An optical scan measures how far a wafer bows; a gauge measures its thickness. Leilani and Tendai are discussing whether the first can supply the second. Their wafer is silicon, 300 mm across, thinned and coated with a stressed 0.5 µm film. The plate model treats it as isotropic and weightless, with uniform curvature along each of two perpendicular diameters, A and B.

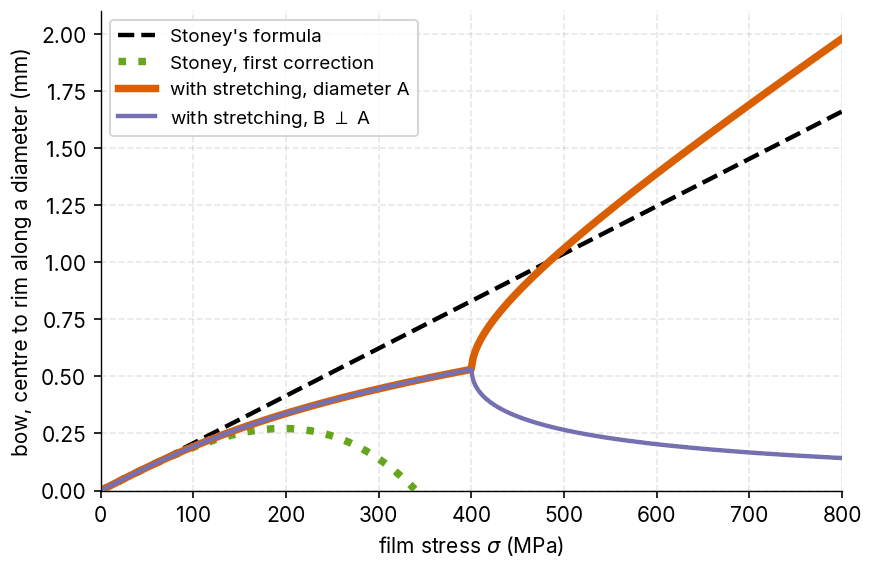

**Leilani:** Past the fork, orange climbs steeply. More bow means more stretching within the wafer's plane, all the way to 800 MPa.

**Tendai:** I think the stretching stops growing at the fork. A sheet can roll into a cylinder without stretching; only curving both ways at once forces it. So what counts is the product of the two bows.

**Leilani:** And blue falls while orange rises. That alone doesn't tell me which wins.

**Tendai:** Then multiply. At the right-hand edge I read 1.98 mm and 0.14 mm, which gives 0.28 mm². Now square the height of the fork.

**Leilani:** The same, as closely as I can read it. At 600 MPa too. So the extra stress only rolls the wafer up. But why would the product stay put?

**Tendai:** The film drives the sum of the two curvatures. For a given sum, bending energy falls in proportion to their product, while stretching energy rises as its square. The best product is therefore a fixed one, and film stress doesn't enter it. Before the fork, the sum is still too small to reach it.

**Leilani:** Then what sets its value?

**Tendai:** Thickness, because a thicker plate gains more from sharing the bend. In this model, with bows $b_A$ and $b_B$, thickness $h$ and Poisson's ratio $\nu=0.278$,

$$b_A b_B=\frac{4h^2}{1+\nu}.$$

**Leilani:** So $h=\tfrac12\sqrt{1.278\times0.28}\approx0.30$ mm. Two scans of a split wafer give its thickness, and I needn't know the film stress.

**Tendai:** Or its radius. On real silicon, though, direction-dependent stiffness and gravity would have to be included before you trusted it against the gauge.